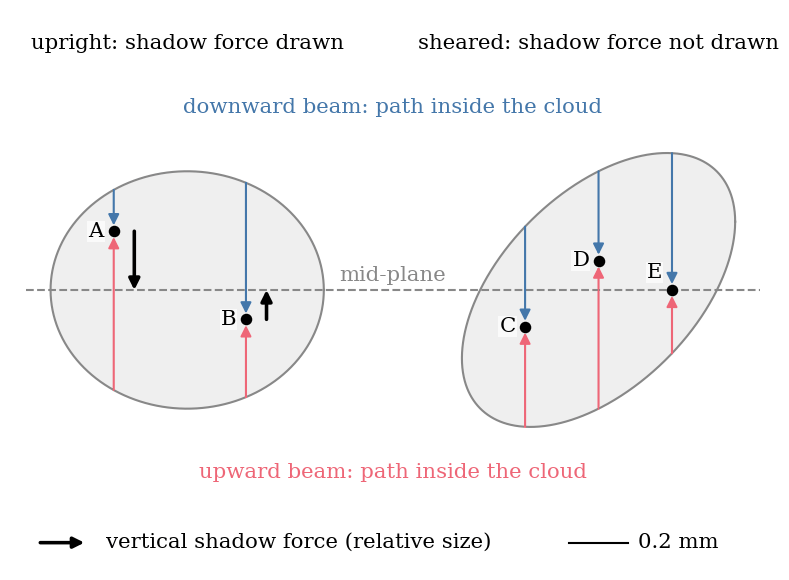

Light pushes on whatever absorbs it. That push is enough to help hold a cloud of very cold atoms, less than a millimetre across, between laser beams. The drawing shows two equally strong beams, one shining down and one shining up. Each atom takes a little light out of both, so every atom stands in the faint shadow of those in front of it.

Start with atom A. To reach it, the upward beam crosses about 0.54 mm of cloud (red), the downward beam only about 0.14 mm (blue). The upward beam arrives weaker, so the downward beam wins, and the black arrow points down.

How strongly does it win? Assume that the atoms are spread evenly and the beams are dimmed only slightly, which is a simplification of a real cloud. Then each extra bit of path costs a beam the same amount of light, and a simple law follows:

**The shadow force is proportional to the difference between the two paths, and it pushes the atom towards the longer one.**

Test it on B. Measure its two paths against the scale bar, subtract, and compare with A's difference of 0.40 mm. The ratio you get should match the ratio of the black arrows.

The law also says what doesn't matter. Slide an atom sideways in the upright cloud, keeping its height. Both paths grow or shrink by the same amount, so their difference stays put, and so does the force. Only the height above or below the mid-plane counts.

Now the cloud on the right, where the black arrows are missing. You can draw them yourself. Take E, which sits exactly on the mid-plane. Its blue path is about 0.47 mm long and its red path about 0.22 mm. The difference is 0.25 mm, so E needs an arrow slightly longer than B's, pointing up. On the mid-plane of the upright cloud, an atom would feel no vertical shadow force at all.

C and D are yours. As a check, one of them needs no arrow, and the other needs one as long as B's but pointing the opposite way.

There is a quick way to see the whole pattern. Mark the halfway point of each vertical line through the sheared cloud, from its lower edge to its upper edge, and join the marks. They lie on a sloping line, and this line now does the job that the mid-plane did before: shadows push atoms towards it from above and below.

So along the old mid-plane, atoms on the right are pushed up and atoms on the left are pushed down. These shadows don't gather the cloud back around the old mid-plane; they squeeze it towards its own sloping line. The trap's own pull, the other beams and the light that atoms scatter onto each other also have a say in what the cloud does next.